**Student:** I have a response question about Zn 3d on ZnO$(10\bar{1}0)$. A pump pulse shifts the core level, and I probe it 10 ns later. What happens to the shift if I (a) pump harder, (b) heat the sample, or (c) start with a larger band bending?

**Lecturer:** First fix the model. In the dark, the bands bend upward towards the surface by an assumed $\Phi=$ 0.5 eV. Light reduces the bending to $\Phi-eV$, with $e>0$ and $V>0$. Relative to the bulk Fermi level, the surface levels sink by $eV$. What does Zn 3d do?

**Student:** Its binding energy rises by $eV$.

**Lecturer:** Yes, provided the potential is uniform over the probed depth and fields outside the sample are left out. Next, let the electron density at the surface follow a Boltzmann law with ideality factor $\eta$, so that $n_0+\delta n=n_0e^{eV/\eta k_BT}$. With $r=\delta n/n_0$,

$$V=\frac{\eta k_BT}{e}\ln(1+r).$$

The excess recombines by thermionic passage over the remaining barrier:

$$\frac{dr}{dt}=-\frac{r}{\tau},\qquad \tau=\tau_f\,e^{(\Phi-eV)/\eta k_BT}=\frac{\tau_\infty}{1+r},\qquad \tau_\infty=\tau_f\,e^{\Phi/\eta k_BT}.$$

**Student:** A rate proportional to $r$ gives an exponential.

**Lecturer:** It would if $\tau$ were constant. Here $dr/dt=-r(1+r)/\tau_\infty$, so the quantity that decays exponentially is $r/(1+r)=1-e^{-eV/\eta k_BT}$. Starting from $r_0$, or $V_0$,

$$V(t)=-\frac{\eta k_BT}{e}\ln\!\left[1-\left(1-e^{-eV_0/\eta k_BT}\right)e^{-t/\tau_\infty}\right],\qquad 1-e^{-eV_0/\eta k_BT}=\frac{r_0}{1+r_0}.$$

For $t\ll\tau_\infty$, put $e^{-t/\tau_\infty}\approx1-t/\tau_\infty$:

$$V\approx V_0-\frac{\eta k_BT}{e}\ln\!\left(1+\frac{r_0t}{\tau_\infty}\right).$$

This is logarithmic once $r_0t\gg\tau_\infty$. If also $r_0\gg1$, then

$$\Phi-eV\approx\eta k_BT\ln(t/\tau_f).$$

The delay sets the remaining barrier.

**Student:** Numbers, please.

**Lecturer:** Take $T=$ 300 K and assume $\eta=$ 1.5, $\tau_f=$ 1 ps and $r_0=$ 1000, with $\eta$ and $\tau_f$ independent of temperature. Then $\tau_\infty=$ 398 ns. The shift starts at 268 mV and is 142 mV at 10 ns.

### (a) Pump harder

**Student:** Make $\delta n$ at time zero larger by a factor 10. The logarithm adds a constant, so I gain the same amount at every delay.

**Lecturer:** Reason it through. Extra carriers lower the barrier further. What does that do to their lifetime?

**Student:** It shortens it. So the gain should fade?

**Lecturer:** Yes, and there is a ceiling. However large $r_0$ is, $r_0/(1+r_0)<1$, so

$$V(t)<-\frac{\eta k_BT}{e}\ln\!\left(1-e^{-t/\tau_\infty}\right).$$

At 10 ns this is 143 mV. Now calculate: the gain is 89.3 mV at time zero and 1.34 mV at 10 ns.

### (b) Heat the sample

**Student:** Go to 330 K, with the pump readjusted to keep $r_0$. The prefactor is $k_BT$, so the shift grows.

**Lecturer:** At time zero, yes. Later, use the remaining barrier. For $t>\tau_f$, $\eta k_BT\ln(t/\tau_f)$ grows with $T$. A larger remaining barrier means a smaller photovoltage.

**Student:** So the sign reverses with delay?

**Lecturer:** It does. The estimate for the late change is

$$\Delta V\approx-\frac{\eta k_B\Delta T}{e}\ln\frac{t}{\tau_f},$$

or −35.7 mV. The full formula gives −33.5 mV, while at time zero the shift rises by 26.8 mV. Heating has cut $\tau_\infty$ to 123 ns.

### (c) Raise the dark band bending

**Student:** Back at 300 K, set $\Phi=$ 0.55 eV and again keep $r_0$. Now $\tau_\infty$ grows by a factor 3.63. Surely the shift at 10 ns grows by that factor too.

**Lecturer:** The lifetime sits inside a logarithm. At a given delay the remaining barrier is nearly the same, so the added bending goes into $V$. That predicts a gain of about 50 mV.

**Student:** Could it be more?

**Lecturer:** No. Differentiate at fixed $r_0$ and $t$, with $x=t/\tau_\infty$:

$$e\,\frac{\partial V}{\partial\Phi}=\frac{x}{(1+1/r_0)e^x-1}<1,$$

because $e^x\ge1+x$. The full formula gives a gain of 45.9 mV. At time zero nothing changes, since $V_0$ depends on $r_0$ and $T$.

**Student:** So the changes in Zn 3d binding energy are these:

| Change | At time zero (meV) | At 10 ns (meV) |
|---|---:|---:|
| (a) $r_0$ times 10 | +89.3 | +1.34 |
| (b) $T$ to 330 K | +26.8 | −33.5 |
| (c) $\Phi$ to 0.55 eV | 0 | +45.9 |

**Lecturer:** Yes, for this model surface. At time zero the shift depends on $r_0$ and the temperature; at fixed $r_0$ and $T$ it does not depend on the dark band bending. At 10 ns the harder pump changes it by less than a tenth of what the heating or the added bending does.

The delay $t$ is varied in the plot of $V$, with $\eta=$ 1.5 and $\tau_f=$ 1 ps fixed; the reference has $T=$ 300 K, $\Phi=$ 0.5 eV and $r_0=$ 1000, and each other curve changes one of these three as in the table. The harder-pumped curve starts higher and merges with the reference, while the heated one also starts higher but crosses below it. With the larger dark bending the curve starts at the reference and then stays above it.

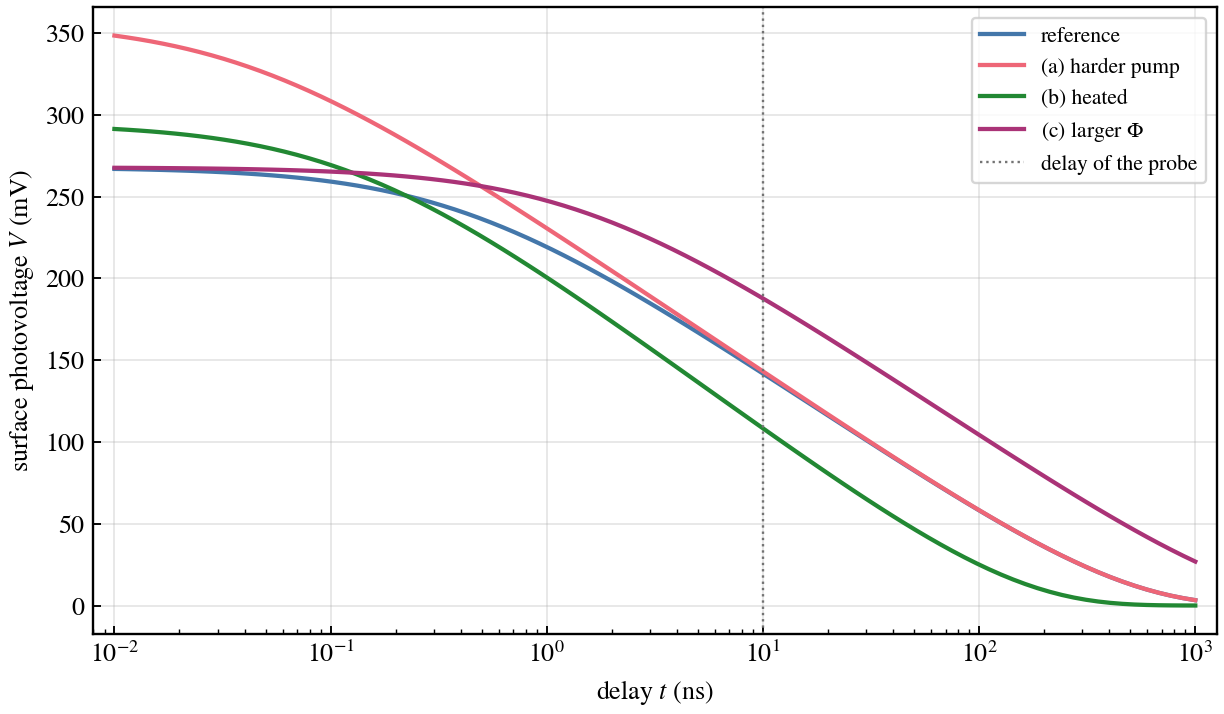

